# Strong-coupling coefficient from variational perturbation theory

## Statement

Let a quantity depend on a coupling $g>0$ and a parameter $\omega>0$ through the formal series

$$E=\sum_{n\ge0}a_n\,g^n\,\omega^{p-qn},\tag{1}$$

with $p$ real, $q>0$ and all signs included in the $a_n$. The series need not converge. Strong coupling means $\varepsilon=\omega^2g^{-2/q}\to0$.

The variational approximant $E_N$ is defined in three steps:

1. Replace $\omega^2\to\Omega^2+\delta(\omega^2-\Omega^2)$ and $g\to\delta g$, with a trial parameter $\Omega>0$.
2. Expand through order $\delta^N$ and set $\delta=1$.
3. Evaluate the result at a stationary point with respect to $\Omega$.

With $G=g/\Omega^q$ and $\binom sj=s(s-1)\cdots(s-j+1)/j!$, define

$$f_N(G)=\sum_{n=0}^N a_n\,G^{\,n-p/q}\,(-1)^{N-n}\binom{(p-qn)/2-1}{N-n}.\tag{2}$$

**General result.** If $f_N'(G_N)=0$ and $f_N''(G_N)\ne0$ at some $G_N>0$, the approximant has a stationary branch on which

$$E_N=g^{p/q}\left[b_0^{(N)}+O(\varepsilon)\right],\qquad b_0^{(N)}=f_N(G_N).\tag{3}$$

**One-mode model.** Take a single-domain grain of a uniaxial ferroelectric memory oxide, described by one dimensionless polarisation $x$. Assume the Landau free energy $k_BT\,(\omega^2x^2/2+gx^4)$. Strong coupling is then reached as the stiffness $\omega^2$ vanishes. The partition function of this one-site $\phi^4$ model is

$$Z=\frac1{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{-\omega^2x^2/2-gx^4}\,dx.\tag{4}$$

It has a divergent series of the form (1), with

$$p=-1,\qquad q=4,\qquad a_n=(-1)^n\frac{(4n)!}{4^n\,(2n)!\,n!},\tag{5}$$

and the strong-coupling limit

$$g^{1/4}Z\to b_0=\frac{\Gamma(1/4)}{2\sqrt{2\pi}}.\tag{6}$$

**Result for the model.** At even $N$ the function $f_N$ has no stationary point. At odd $N$ it has one, a maximum, and

$$0<b_0-b_0^{(N)}\le b_0\left(\frac e4\right)^{N+1}+\frac{3\,(N+1)^{1/4}}{\sqrt{2\pi}}\,\rho^N,\tag{7}$$

where $\rho=\tau^3e^{-\tau}$ and $\tau=(1+\sqrt5)/2$. Since $e/4$ = 0.680 and $\rho$ = 0.840 are both below 1, the odd orders converge to $b_0$.

## Proof of the general result

Write $s_n=(p-qn)/2$. Step 1 turns the $n$th term of (1) into

$$a_n\,\delta^ng^n\,\Omega^{p-qn}\left[1+\delta\left(\frac{\omega^2}{\Omega^2}-1\right)\right]^{s_n}.$$

The factor $\delta^n$ leaves $N-n$ orders for the binomial expansion of the bracket. Using $g^n\Omega^{p-qn}=g^{p/q}G^{n-p/q}$ and $\omega^2/\Omega^2=\varepsilon G^{2/q}$, step 2 gives $g^{p/q}F_N(G,\varepsilon)$, with

$$F_N(G,\varepsilon)=\sum_{n=0}^Na_nG^{\,n-p/q}\sum_{j=0}^{N-n}\binom{s_n}{j}\left(\varepsilon G^{2/q}-1\right)^j.\tag{8}$$

At $\varepsilon=0$ the last factor is $(-1)^j$. Pascal's rule, $\binom sj=\binom{s-1}j+\binom{s-1}{j-1}$, makes the inner sum telescope:

$$\sum_{j=0}^{m}(-1)^j\binom sj=(-1)^m\binom{s-1}{m}.\tag{9}$$

Hence $F_N(G,0)=f_N(G)$.

At fixed $g$ and $\omega$, stationarity in $\Omega$ is equivalent to $\partial F_N/\partial G=0$. The function $F_N$ is a polynomial in $\varepsilon$ and is smooth for $G>0$. Because $f_N''(G_N)\neq0$, the implicit function theorem supplies a solution $G=G_N+O(\varepsilon)$. Inserting it in (8) gives (3).

## Solution of the model

Let $\langle\cdot\rangle$ denote the average over a Gaussian variable $y$ of zero mean and unit variance, for which $\langle y^{2k}\rangle=(2k)!/(2^kk!)$. Expanding (4) in $g$ with $y=\omega x$ gives $a_n=(-1)^n\langle y^{4n}\rangle/n!$, which is (5). The ratio

$$\left|\frac{a_{n+1}}{a_n}\right|=\frac{(4n+1)(4n+3)}{n+1}$$

grows without bound, so the radius of convergence is zero.

The substitution $x=(\omega/\sqrt{2g})\sinh(\theta/4)$ turns the exponent in (4) into $-\xi(\cosh\theta-1)$, with $\xi=\omega^4/(32g)$. The integral representation of the modified Bessel function then gives

$$Z=\frac{\omega}{4\sqrt{\pi g}}\,e^{\xi}K_{1/4}(\xi).$$

For the limit, rescale $x\to g^{-1/4}x$ in (4):

$$g^{1/4}Z=\frac1{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{-\varepsilon x^2/2-x^4}\,dx.$$

Dominated convergence and $\int_{-\infty}^\infty e^{-x^4}dx=\Gamma(1/4)/2$ give (6), with $b_0$ = 0.723205.

### Comparison with the general formula

Steps 1 and 2 can be carried out under the integral (4). They replace the exponential of $(\Omega^2-\omega^2)x^2/2-gx^4$ by its Taylor polynomial $T_N(z)=\sum_{k=0}^Nz^k/k!$. At $\omega=0$, with $y=\Omega x$, the result is

$$g^{1/4}Z_N=G^{1/4}\left\langle T_N\!\left(\tfrac12y^2-Gy^4\right)\right\rangle.\tag{10}$$

The coefficient of $G^n$ in the average is

$$\frac{(-1)^n}{n!}\sum_{j=0}^{N-n}\frac{\langle y^{4n+2j}\rangle}{2^j\,j!}=a_n\sum_{j=0}^{N-n}(-1)^j\binom{-2n-\frac12}{j}.$$

By (9), the right side of (10) is therefore the function $f_N(G)$ of (2), term by term, with $p=-1$ and $q=4$.

### The two lowest orders

At first order and any $\omega$,

$$Z_1=\frac3{2\Omega}-\frac{\omega^2}{2\Omega^3}-\frac{3g}{\Omega^5}.$$

This is stationary at $\Omega^2=\tfrac12\left(\omega^2+\sqrt{\omega^4+40g}\right)$. As $\omega\to0$, $\Omega^4\to10g$ and $Z_1\to\tfrac65(10g)^{-1/4}$. Formula (2) gives the same result directly:

$$f_1=\tfrac32G^{1/4}-3G^{5/4},\qquad G_1=\tfrac1{10},\qquad b_0^{(1)}=\tfrac65\,10^{-1/4}.$$

At second order,

$$f_2'=\tfrac{15}{32}\,G^{-3/4}\left[(1-14G)^2+56G^2\right]>0,$$

so the premise of (3) is not met.

### Stationary points at any order

Set $g=1$ and $u=\Omega^2/2=1/(2\sqrt G)$. Equation (10) becomes

$$f_N=\frac1{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{-ux^2}\,T_N(z)\,dx,\qquad z=ux^2-x^4.\tag{11}$$

Differentiate with respect to $u$ and use $T_N'-T_N=-z^N/N!$. With $du/dG=-G^{-3/2}/4$,

$$f_N'(G)=\frac{G^{-3/4}}{4\,N!}\,P_N(G),\qquad P_N(G)=\left\langle y^2\left(\tfrac12y^2-Gy^4\right)^N\right\rangle.$$

For even $N$, $P_N$ is positive and there is no stationary point. For odd $N$, $P_N(0)>0$, $P_N\to-\infty$ as $G\to\infty$, and

$$P_N'=-N\left\langle y^6\left(\tfrac12y^2-Gy^4\right)^{N-1}\right\rangle<0.$$

Thus $P_N$ has one simple zero $G_N$. It is the global maximum of $f_N$, and $f_N''(G_N)<0$.

### Convergence

Let $N$ be odd and $M=N+1$. Replacing $T_N(z)$ by $e^z$ in (11) gives $b_0$ for every $u$. Since $M$ is even, Lagrange's remainder satisfies

$$0<e^z-T_N(z)\le\frac{z^M}{M!}\max(1,e^z)\qquad(z\ne0).$$

It follows that $f_N(G)<b_0$ for all $G>0$. Because $G_N$ is the maximum, the error at any other $G$ bounds $b_0-b_0^{(N)}$ from above. Choose $u^2=M$, use $M!\ge(M/e)^M$, and split the integral for the error in two.

**Inner region, $x^2\le u$.** Here $0\le z\le M/4$ and $e^{-ux^2}e^z=e^{-x^4}$. The contribution is at most $b_0(e/4)^M$.

**Outer region, $x^2=u(1+t)$ with $t>0$.** Here $z=-Mt(1+t)$, and the integrand is at most $h(t)^M$, where $h=t(1+t)e^{-t}$. The maximum of $h$ is $h(\tau)=\rho$, and $\int_0^\infty h\,dt=3$, so $\int_0^\infty h^Mdt\le3\rho^N$. With $|dx|\le M^{1/4}dt/2$ and both signs of $x$, the contribution is at most $3M^{1/4}\rho^N/\sqrt{2\pi}$.

The two contributions add up to (7).

## Numerical values

Maximising (2) with the coefficients (5) gives the following approximations to $b_0$ = 0.723205.

| $N$ | $G_N$ | $b_0^{(N)}$ | $b_0-b_0^{(N)}$ |
|---|---|---|---|
| 1 | 0.1000 | 0.674810 | 0.0484 |
| 3 | 0.04858 | 0.714836 | 0.00837 |
| 5 | 0.03207 | 0.721501 | 0.00170 |
| 7 | 0.02393 | 0.722832 | 3.73 × 10⁻⁴ |
| 11 | 0.01588 | 0.723185 | 1.99 × 10⁻⁵ |

Each entry lies below $b_0$, and the error falls from row to row.

The search for a stationary point of (2) is shown by plotting $f_N$, with the coefficients (5), against $4(N+1)G$, which equals 1 at the choice $u^2=N+1$ used for the bound (7). Each odd order has a single maximum, which flattens into a plateau just below $b_0$ = 0.723205 as $N$ grows. The even order $N=2$ rises through $b_0$ without becoming stationary.

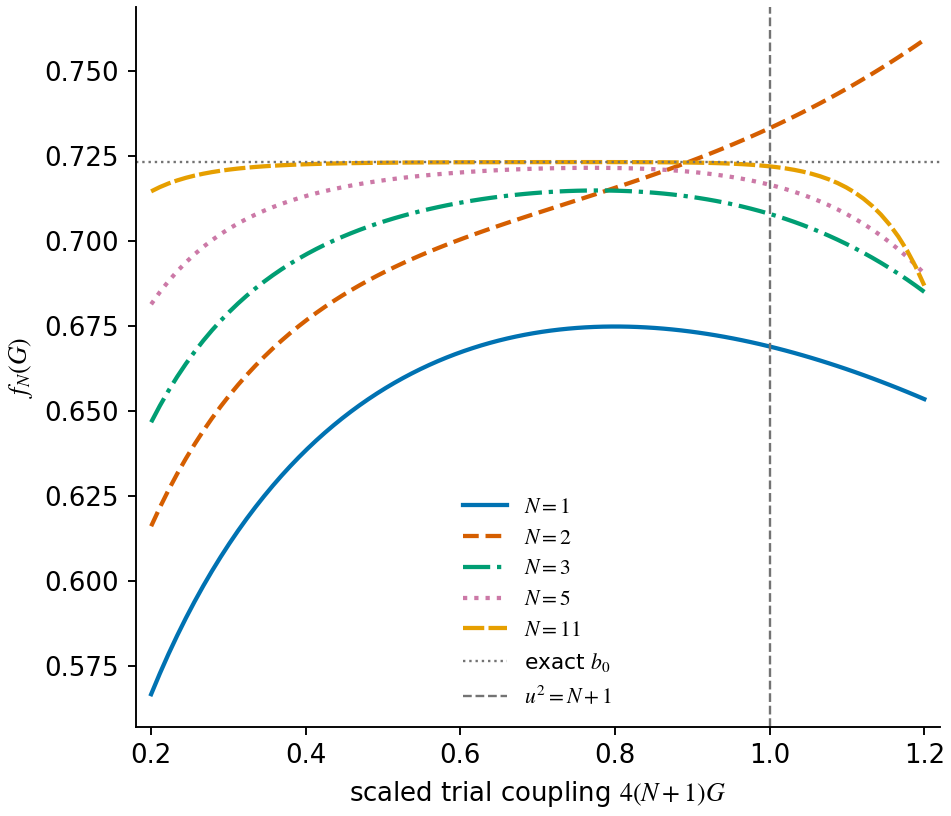

## An exponent as a strong-coupling coefficient

The logarithmic derivative $\kappa=g\,\partial\ln Z/\partial g$ is minus the thermal average of $gx^4$. As $\varepsilon\to0$ it tends to $-\Gamma(5/4)/\Gamma(1/4)=-1/4$, the exponent of $g$ in $Z$.

Its series $\kappa=\sum_{n\ge1}c_n(g/\omega^4)^n$ has the form (1) with $p=0$ and $q=4$, so (3) estimates the exponent itself. The relation $g\,\partial Z/\partial g=\kappa Z$ gives $na_n=\sum_{k=1}^nc_ka_{n-k}$. Hence $c_1=-3$, $c_2=96$, $c_3$ = −4752 and $c_4$ = 313344.

Since $(-1)^{N-n}\binom{-2n-1}{N-n}=\binom{N+n}{2n}$, formula (2) becomes

$$f_N^{\kappa}(G)=\sum_{n=1}^N\binom{N+n}{2n}c_nG^n.$$

At second order, $f_2^\kappa=-9G+96G^2$ has its minimum at $G=3/64$, with the value -0.2109. At fourth order the minimum lies at $G$ = 0.0283 and has the value -0.2487. Four weak-coupling coefficients and the value of $q$ thus give the model's exponent $-1/4$ with an error of 0.0013.